# Which way does my particle size peak spread when I change one setting?

I model silica particles that have nucleated in the gas of a CVD reactor. Their diameter grows at a constant 10 nm/s, and I count them in sections 2 nm wide. In each time step of 0.05 s, an explicit first-order upwind rule moves some particles from each section to the next. I run the growth for 2 s, starting from a distribution with a standard deviation of 3 nm.

Equal growth should shift the distribution without widening it, yet my peak widens. What happens to this false widening if I change one of the following and leave the rest alone?

1. Halve the time step, or make it four times as long.
2. Halve the section width.
3. Double the growth speed, or make it four times as high.
4. Double the growth time.
5. Double the standard deviation of the starting distribution.

---

## Answer

**Halving the time step makes the widening worse.** Halving the section width reduces the added variance by more than half. Growth speed can act in either direction. All of this follows from one formula for the variance that the transfer rule adds.

### Where the widening comes from

Let $G$ be the growth speed of the diameter, $h$ the section width, $\Delta t$ the time step and $t$ the total time, a whole number of steps. Particles in section $j$ are counted at its midpoint $x_j$. Growth is the only process, and the grid extends beyond every section that gets filled. The rule is then

$$N_j^{\text{new}}=(1-c)\,N_j+c\,N_{j-1},\qquad c=\frac{G\,\Delta t}{h}.$$

A fraction $c$ of each section jumps by a full $h$, and the rest stays put. True growth would move every particle by $ch$. The mean is right, but the particles have been split into two groups.

To see what the split costs, let $\langle x\rangle$ and $\langle x^2\rangle$ be the number-weighted averages before a step. After it,

$$\langle x\rangle_{\text{new}}=\langle x\rangle+ch,$$

$$\langle x^2\rangle_{\text{new}}=(1-c)\langle x^2\rangle+c\langle (x+h)^2\rangle=\langle x^2\rangle+2ch\langle x\rangle+ch^2.$$

Subtracting the square of the new mean from the second line shows that the variance has grown by $h^2c(1-c)$, whatever the shape of the distribution. Over $t/\Delta t$ steps the added variance is

$$V=\frac{t}{\Delta t}\,h^2c(1-c)=G\,t\,h\left(1-\frac{G\,\Delta t}{h}\right).$$

Exact translation by $Gt$ leaves the variance unchanged, so all of $V$ is numerical. For $0\le c\le 1$ both weights in the rule are nonnegative, and so are the particle numbers. For $c>1$ the weight $1-c$ is negative: a single filled section would hold a negative number of particles after one step. I therefore stay within $0\le c\le1$. Your settings give $c=$ 0.250.

### Predictions by reasoning

**Time step.** With half the time step, you take twice as many steps, and each moves half the fraction. The variance per step, $h^2c(1-c)$, falls by less than half, because the factor $1-c$ rises. The total therefore goes up. It stays below $Gth$, the limit for $\Delta t\to0$, so shortening the time step cannot cure the widening.

With a time step four times as long, $c$ reaches 1. Every section then empties completely into the next, nothing is left behind, and the widening vanishes.

**Section width.** Halving $h$ helps twice. The jumps are shorter, and $c$ doubles, so a smaller fraction is left behind at each step. The factor $h$ alone would halve $V$; the smaller $1-c$ takes it below half.

**Growth speed.** At fixed $h$, $\Delta t$ and $t$, the speed enters through $c(1-c)$. This is a parabola with its peak at $c=1/2$ and zeros at $c=0$ and $c=1$. Doubling your speed takes you to the peak, so $V$ rises, but by less than a factor of two. Four times the speed takes you to $c=1$, where $V$ is zero.

**Growth time.** Each step adds the same variance, so twice the time gives twice $V$. The added spread $\sqrt V$ grows as $\sqrt t$ while the distance grown is $Gt$. Relative to that distance, the widening falls as $1/\sqrt t$.

**Starting distribution.** Its width does not appear in $V$, so the added variance stays the same. Variances add, however, and standard deviations do not. A broader start therefore shows a smaller increase in standard deviation.

### The same predictions by calculation

For your original settings, $V=Gth(1-c)$ is 30 nm², so $\sqrt V$ is 5.48 nm after a growth of 20 nm. Each row below changes one quantity from those settings.

| Change | $c$ | $V$ (nm²) | $\sqrt V$ (nm) | $V$ relative to original |
|---|---|---|---|---|
| None | 0.250 | 30 | 5.48 | 1 |
| $\Delta t$ halved | 0.125 | 35 | 5.92 | 1.17 |
| $\Delta t$ four times as long | 1 | 0 | 0 | 0 |
| $h$ halved | 0.500 | 10 | 3.16 | 0.333 |
| $G$ doubled | 0.500 | 40 | 6.32 | 1.33 |
| $G$ four times as high | 1 | 0 | 0 | 0 |
| $t$ doubled | 0.250 | 60 | 7.75 | 2 |
| Starting width doubled | 0.250 | 30 | 5.48 | 1 |

The ceiling for ever shorter time steps is $Gth=$ 40 nm².

For the last row, the total standard deviation is $\sqrt{\sigma_0^2+V}$, where $\sigma_0$ is the starting value. With $\sigma_0=$ 3 nm the run ends at 6.24 nm, an increase of 3.24 nm. With $\sigma_0=$ 6 nm it ends at 8.12 nm, an increase of 2.12 nm. The added variance is the same in both runs.

### A trap in the growth-speed comparison

Doubling $G$ at fixed $t$ also doubles the distance grown. If you instead stop both runs at the same final size, the time must be halved as well. Write the distance as $L=Gt$:

$$V=L\,h\,(1-c).$$

At fixed $L$, a higher speed acts through $c$ alone and reduces the widening. Doubling $G$ and halving $t$ gives 20 nm², below the original value, whereas doubling $G$ alone raised it.

At fixed growth time the added variance first rises with growth speed and then falls, whereas at fixed distance grown it falls throughout. The plot shows $V$ against $G$ for $h=$ 2 nm and $\Delta t=$ 0.05 s, with either $t=$ 2 s or $L=$ 20 nm held fixed. The curves cross at your speed of 10 nm/s and both reach zero at 40 nm/s, where $c=1$.

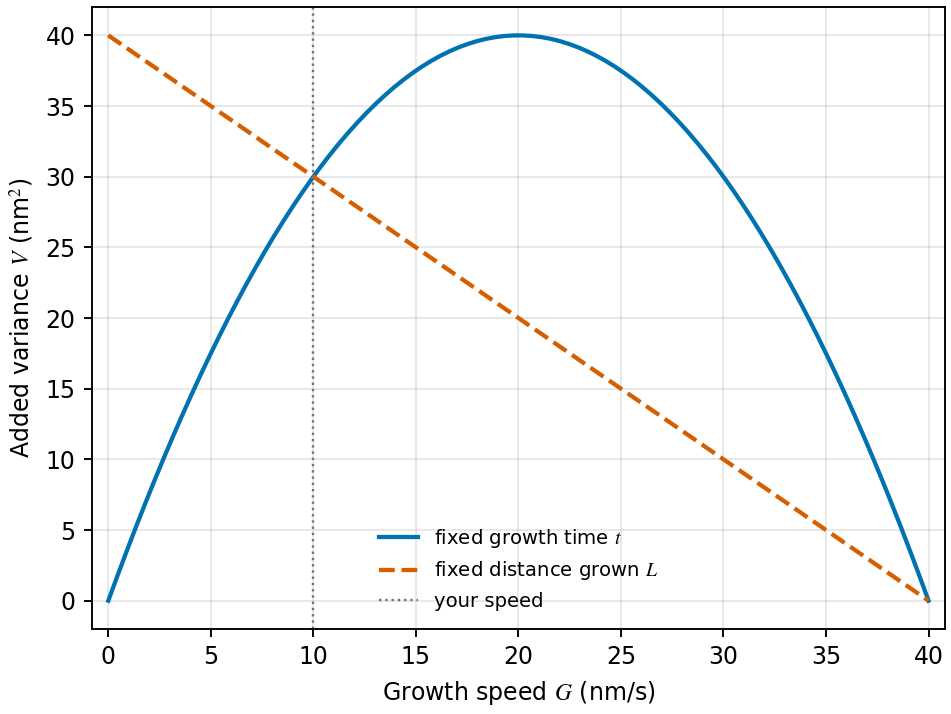

### Small changes

For a small relative change in one quantity, the relative change in $V$ is, to first order, that change times a response factor. The factor is the derivative of $\ln V$ with respect to the logarithm of the quantity:

| Quantity | Response factor | Your settings |
|---|---|---|
| $\Delta t$ | $-c/(1-c)$ | −0.333 |
| $h$ | $1/(1-c)$ | 1.33 |
| $G$, at fixed $t$ | $(1-2c)/(1-c)$ | 0.667 |
| $t$ | $1$ | 1 |

The factor for $G$ changes sign at $c=1/2$. Between there and $c=1$, slightly faster growth gives a narrower peak even at fixed time.

### What to change in your run

With constant $G$ and uniform sections, choose $\Delta t=h/G$, which is 0.200 s here. Then $c=1$ and the rule reproduces the translation from midpoint to midpoint without widening. If you need to keep $c$ below 1, reduce $h$ and $\Delta t$ by the same factor. This holds $c$ fixed and makes $V$ proportional to $h$, so halving $\sqrt V$ takes sections and time steps one quarter as large.